Dear colleague,

The first calculation below is **wrong**, and I mark it so from the outset. It takes the relaxation rate of a desorption curve in a finite tank to be the desorption constant $k_d$, and it ends with a cleaning time that is too short. Your curve itself contains what you need to expose the mistake and to mend it.

## The tank and the question

Take Fe on the chemical oxide of silicon wafers in an SC2 tank of volume $V$ = 30 litres. Let $N(t)$ be the number of Fe atoms per unit oxide area, $C(t)$ the number per unit volume of liquid, and $A$ the total wetted wafer area. My results hold under four premises:

- The bath is well mixed, so $C$ is the same at the oxide as elsewhere in the tank.
- The tank is closed, its volume is constant, and the liquid exchanges Fe with the wafers and with nothing else.
- The wafers start with a uniform coverage $N_0$, and the bath starts clean, $C(0)=0$.
- The kinetics are linear, with a desorption constant $k_d>0$ (an inverse time) and an adsorption constant $k_a>0$ (a length per time). Neither depends on time or on the number of wafers.

The rate law and the conservation of Fe then read

$$\frac{dN}{dt}=-k_dN+k_aC, \tag{1}$$

$$VC=A\,(N_0-N). \tag{2}$$

A full load is 25 wafers of diameter 200 mm. Counting both faces and leaving out the edges gives $A$ = 1.57 m². Suppose that your readings for this load follow

$$\frac{N}{N_0}=r+(1-r)\,e^{-\lambda t}, \tag{3}$$

with an assumed relaxation rate $\lambda$ = 0.02 s⁻¹ and an assumed plateau $r$ = 0.4. These two values define a model system. The rates and times that follow belong to that model and are not measured properties of Fe in SC2.

The question is how long a single wafer, of area $A_1$ = 628 cm², must stay in a fresh filling of the same tank for $N/N_0$ to fall to the target $f$ = 0.05.

## The wrong attempt

**Step 1.** On the plateau the coverage is $N_\infty=rN_0$, and (2) gives $C_\infty=(A/V)(1-r)N_0$. Setting $dN/dt=0$ in (1) gives $k_dN_\infty=k_aC_\infty$, which fixes the ratio of the constants:

$$K\equiv\frac{k_a}{k_d}=\frac{V}{A}\,\frac{r}{1-r}. \tag{4}$$

Its value is $K$ = 1.27 cm.

**Step 2.** The same balance, solved for the plateau of the single wafer, gives

$$r_1=\frac{1}{1+V/(KA_1)}. \tag{5}$$

The value $r_1$ = 0.0260 lies below $f$, so the target can be reached.

**Step 3 (wrong).** Atoms leave the oxide with the rate constant $k_d$, so the attempt lets the excess over the plateau decay at that rate:

$$\frac{d}{dt}(N-N_\infty)=-k_d\,(N-N_\infty)\qquad\text{(wrong)}. \tag{6}$$

Comparison with (3) identifies $k_d$ with $\lambda$. With the label w for wrong values, $k_d^{\rm w}=\lambda$ = 0.0200 s⁻¹ and $k_a^{\rm w}=K\lambda$ = 0.0255 cm/s.

**Step 4.** Since $k_d$ does not depend on the load, (6) makes the single wafer follow $r_1+(1-r_1)e^{-\lambda t}$. This curve reaches $f$ at

$$t_{\rm w}=\frac{1}{\lambda}\ln\frac{1-r_1}{f-r_1}\qquad\text{(wrong)}. \tag{7}$$

The wrong answer is $t_{\rm w}$ = 185 s.

## The symptom

Look at the first instant of the full-load run. The bath is clean, so the readsorption term in (1) vanishes, whatever the value of $k_a$:

$$-\frac{1}{N_0}\frac{dN}{dt}\bigg|_{t=0}=k_d. \tag{8}$$

The attempt therefore requires an initial fractional loss rate of 0.0200 s⁻¹. Differentiating your curve (3) gives instead $(1-r)\lambda$ = 0.0120 s⁻¹. The attempt contradicts the very curve from which it took its constants, and it does so for any $r>0$.

The plateaus give you no warning. They depend on the constants through the ratio $K$, and the wrong pair $k_d^{\rm w}$, $k_a^{\rm w}$ has the right ratio.

## The faulty line

Steps 1 and 2 follow from (1) and (2), and they stand. The fault is equation (6). Subtracting the plateau balance $0=-k_dN_\infty+k_aC_\infty$ from (1) gives

$$\frac{d}{dt}(N-N_\infty)=-k_d\,(N-N_\infty)+k_a\,(C-C_\infty). \tag{9}$$

Equation (6) lacks the last term, which amounts to holding the bath at its final concentration from the start. By (2), however,

$$C-C_\infty=-\frac{A}{V}\,(N-N_\infty). \tag{10}$$

An excess of Fe on the wafers is a deficit in the liquid. The lost term is thus proportional to $N-N_\infty$ and has the same sign as the term that was kept. It changes the rate and leaves the curve a single exponential, so a good fit to (3) is no evidence for (6).

## The mended derivation

Inserting (10) into (9) gives

$$\frac{d}{dt}(N-N_\infty)=-\left(k_d+\frac{k_aA}{V}\right)(N-N_\infty).$$

The plateau balance, combined with (2), is $k_dN_\infty=k_a(A/V)(N_0-N_\infty)$. Solving it for $N_\infty$ and integrating from $N(0)=N_0$, I obtain

$$\boxed{\frac{N}{N_0}=r+(1-r)\exp\!\left[-\left(k_d+\frac{k_aA}{V}\right)t\right],\qquad r=\frac{1}{1+Vk_d/(Ak_a)}.} \tag{11}$$

The rate you observe is therefore $\lambda=k_d+k_aA/V$, and the plateau $r=(k_aA/V)/\lambda$ is the share of that rate due to readsorption. The two constants follow from your two readings as

$$k_d=(1-r)\,\lambda,\qquad k_a=r\,\lambda\,\frac{V}{A}. \tag{12}$$

The first relation agrees with (8), so the symptom is gone. For the model, $k_d$ = 0.0120 s⁻¹ and $k_a$ = 0.0153 cm/s.

At fixed $k_d$, both $\lambda$ and $r$ increase with $k_aA/V$: readsorption speeds the relaxation but raises the residue. The faster relaxation does not mean faster cleaning. Integrating (1) with the factor $e^{k_dt}$ gives

$$N(t)=N_0e^{-k_dt}+k_a\int_0^t e^{-k_d(t-u)}\,C(u)\,du. \tag{13}$$

By (2) and (11), $C(u)=(A/V)N_0(1-r)(1-e^{-\lambda u})$ is positive for $u>0$. At every $t>0$ the coverage therefore exceeds the value $N_0e^{-k_dt}$ that it would have without readsorption.

Equation (11) also gives you a second check. Plotted against $A/V$, the observed rate is a straight line with intercept $k_d$ and slope $k_a$, whereas (6) predicts the same rate for every load. The model values are:

| Wafers | $A/V$ (cm⁻¹) | $\lambda$ (s⁻¹) | Plateau $r$ | Excess of $\lambda$ over $k_d$ (%) |
|---|---|---|---|---|
| 1 | 0.0209 | 0.0123 | 0.0260 | 2.67 |
| 5 | 0.105 | 0.0136 | 0.118 | 13.3 |
| 10 | 0.209 | 0.0152 | 0.211 | 26.7 |
| 25 | 0.524 | 0.0200 | 0.400 | 66.7 |

## The size of the error

By (4) and (12), the slip inflates both constants by the same factor:

$$\frac{k_d^{\rm w}}{k_d}=\frac{k_a^{\rm w}}{k_a}=\frac{1}{1-r}. \tag{14}$$

For the full load this factor is 1.67. The relative error is $r/(1-r)$, so you can read it from the plateau of the run that was fitted.

The single wafer relaxes at $\lambda_1=k_d+k_aA_1/V$ = 0.0123 s⁻¹. Its correct cleaning time $t_*$ and the ratio of the two answers are

$$t_*=\frac{1}{\lambda_1}\ln\frac{1-r_1}{f-r_1},\qquad \frac{t_{\rm w}}{t_*}=\frac{\lambda_1}{\lambda}=1-r\left(1-\frac{A_1}{A}\right). \tag{15}$$

This gives $t_*$ = 301 s, so the wrong time of 185 s is 38.4 % too short. If you withdrew the wafer at $t_{\rm w}$, it would still carry the fraction $r_1+(1-r_1)e^{-\lambda_1t_{\rm w}}$ = 0.126 of its initial Fe, which is 2.51 times the target.

The coverage $N/N_0$ of the single wafer in the 30-litre tank is plotted against time on a logarithmic vertical axis, once with the correct rate $\lambda_1$ = 0.0123 s⁻¹ and once with the wrong rate $\lambda$ = 0.02 s⁻¹. Both curves approach the same plateau $r_1$ = 0.0260, but the wrong one falls too fast. You can see it meet the target at $t_{\rm w}$, while the correct curve stays above $f$ for another 115 s.

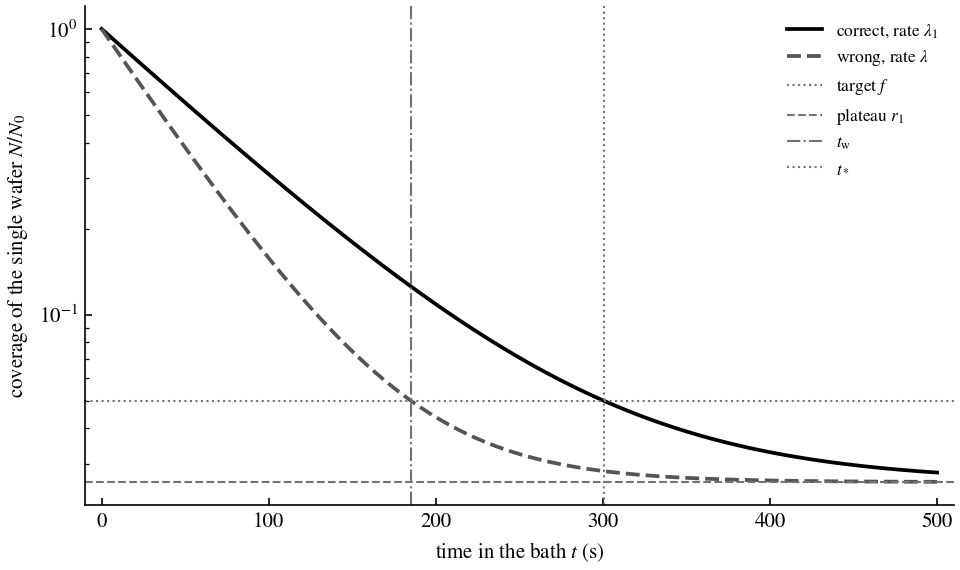

